# The lowest level of a cluster from the convergence of its path series

Thirteen identical attractive wells, a centre and its twelve fcc neighbours, share an electron. One can solve for its bound levels, or sum scattering paths hop by hop and record the energy at which the sum stops converging. Approached from far below, the two procedures give the same energy. The figure shows both for model wells (not a real material) of depth 1 hartree and radius 2 bohr, 6 bohr apart, which scatter only s waves.

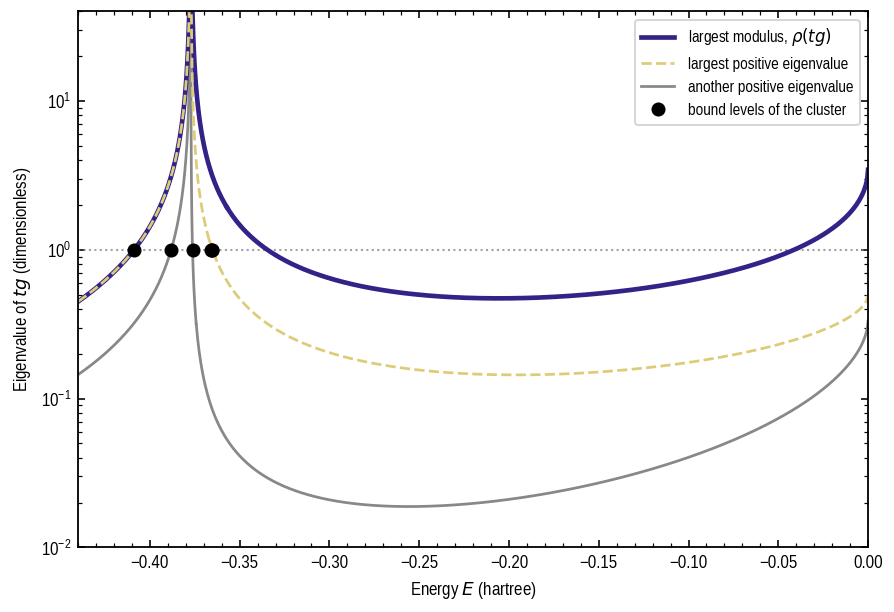

**Setting.** Let $t(E)$ be the scattering amplitude of one well and $g_{ij}=-e^{-\kappa R_{ij}}/R_{ij}$ the hop between wells a distance $R_{ij}$ apart, with $\kappa=\sqrt{-2E}$ and $g_{ii}=0$. The path series $t+tgt+tgtgt+\cdots$ converges exactly when the spectral radius $\rho(tg)$ is below 1. A bound level away from the single-well level $E_0$ is a set of waves that sustains itself, $v=tgv$, so $tg$ has the eigenvalue $+1$.

**Claim.** If the cluster has a level below $E_0$, the lowest such level is the first energy, coming from $-\infty$, at which the series diverges.

**Proof.** Below $E_0$, the well's only level, $t$ is finite and negative:

$$T=V+V(E-H)^{-1}V$$

is a sum of two negative operators when $V$ is attractive and $E$ lies under the spectrum of the one-well Hamiltonian $H$. All hops are negative too, so $tg$ has no negative entries, and by Perron's theorem $\rho$ is itself an eigenvalue.

Deep down, $|t|$ grows no faster than $e^{2\kappa s}$, where $s$ is the well radius, while hops fall at least as fast as $e^{-\kappa R}$, where $R>2s$ is the nearest distance. Hence $\rho\to0$. As $E$ rises, $\rho$ changes continuously, and where it first reaches 1 there is an eigenvalue $+1$: a level. No level can lie lower, since it would require $\rho\ge1$. ∎

**Test.** Follow the dark blue curve up from the left edge to the dotted line. It arrives at the leftmost dot.

The link even works at a distance. Near $E_0$, $t$ has a simple pole, so $\rho\approx r/(E_0-E)$ with $r$ nearly constant. At $E=-0.44$ the curve reads about 0.45, and the spike stands at $-0.377$. Thus $r\approx0.45\times0.063\approx0.028$ hartree, which puts the lowest level near $-0.405$ hartree. The dot lies slightly deeper, because $r$ grows as $E$ rises towards the pole.

**Where the sign matters.** Just above $E_0$, $t$ is positive and the dominant eigenvalue becomes $-\rho$. Look at the dark blue curve's two crossings to the right of the spike: neither carries a dot. There the series fails through terms of alternating sign, with no level involved. The highest levels sit instead where the dashed curve, the largest *positive* eigenvalue, comes down through 1.